An electron held in a 5 nm semiconductor layer leaks into the oxide on both sides, which lowers its energy. By how much depends on two oxide properties, the barrier height $V_0$ and the effective mass $m_{ox}$. Both can be recovered from the curve below, which was calculated for a one-band, flat-bottomed well with channel mass $m=0.045\,m_0$ ($m_0$ is the free-electron mass).

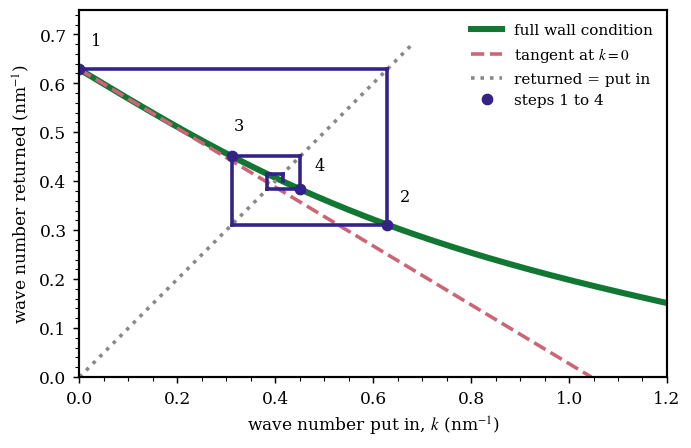

**What is drawn.** The horizontal axis is a trial wave number $k$, from 0 to 1.2 nm⁻¹. The vertical axis, from 0 to 0.75 nm⁻¹, is the wave number that the wall condition returns.

A thick green curve starts on the vertical axis at about 0.63 and falls all the way across. It is steep at first, then flatter, and leaves the right edge midway between the labels 0.1 and 0.2. A dashed salmon line, its tangent at $k=0$, starts at the same point. The two are hard to tell apart up to about $k=0.2$; then the straight line drops below the curve and meets the horizontal axis just past the label 1.0. A dotted grey diagonal rises from the origin, marking where the returned value equals the trial value. It crosses the green curve about a third of the way across the plot.

Dark blue lines form a rectangular spiral around that crossing. From dot 1, at the green curve's left end, the path runs right to the diagonal and drops to dot 2 on the curve. It then goes left to the diagonal and up to dot 3, right again and down to dot 4. Smaller, unmarked turns follow. Dots 2 and 4 lie to the right of the crossing, dots 1 and 3 to the left.

**What it means.** The green curve is

$$k_{\text{returned}}=\frac{\pi-2\arctan[k\,\delta(k)]}{L},\qquad \delta(k)=\frac{m_{ox}}{m\,\kappa}=\frac{\delta_0}{\sqrt{1-E/V_0}},$$

where $L=5$ nm, $E=\hbar^2k^2/2m$, and $1/\kappa$ is the distance over which the wave decays in the oxide. The mass ratio makes $\delta$ several times longer than that distance. Its low-energy value $\delta_0$ is the extra width that each wall seems to give the well when $k$ is small. The spiral feeds each answer back in as the next trial, and closes on the ground state.

Start with the dashed line. It reaches zero at $k_0=\pi/(2\delta_0)$, so its landing point on the horizontal axis gives $\delta_0\approx1.5$ nm. That is one number for two unknowns: $\delta_0=(\hbar/m)\sqrt{m_{ox}/2V_0}$ contains only the ratio $m_{ox}/V_0$. A high barrier with a heavy oxide mass and a low barrier with a light one can share the same tangent.

The far end of the green curve separates them. At $k=1.2$ nm⁻¹ it returns about 0.15 nm⁻¹, so

$$k\,\delta=\tan\frac{\pi-5(0.15)}{2}\approx2.54,\qquad \delta\approx2.12\ \text{nm}.$$

The length $\delta$ has grown because the electron's energy is now a sizeable part of the barrier, so the wave decays more slowly in the oxide. With $\hbar^2/m_0=0.0762$ eV nm², that energy is $E=1.22$ eV, and

$$1-\frac{E}{V_0}=\left(\frac{1.50}{2.12}\right)^2\approx0.50
\quad\Rightarrow\quad V_0\approx2.4\ \text{eV}.$$

A reading error of 0.005 nm⁻¹ at the right edge shifts this by about 0.2 eV. Putting $V_0$ back into $\delta_0$ gives $m_{ox}\approx0.29\,m_0$. The calculation used 2.5 eV and $0.3\,m_0$, themselves rough values for an oxide.

The right edge is far from the spiral's centre, but it still describes a bound state, only of a different well. A trial $k$ becomes the exact ground state if the width is changed to $L\,k_{\text{returned}}/k$. At the right edge that is $5\times0.15/1.2\approx0.63$ nm. The single green curve therefore holds the ground states of a whole family of wells, and the narrow ones feel the barrier's height most strongly. At the 5 nm well's own crossing, $E$ is only about 6% of $V_0$, so that level mainly reveals $\delta_0$.

This separation relies on a constant channel mass. In a real semiconductor the mass changes well before 1.2 eV, which would also reshape the right-hand part of the curve and would have to be known before $V_0$ could be extracted.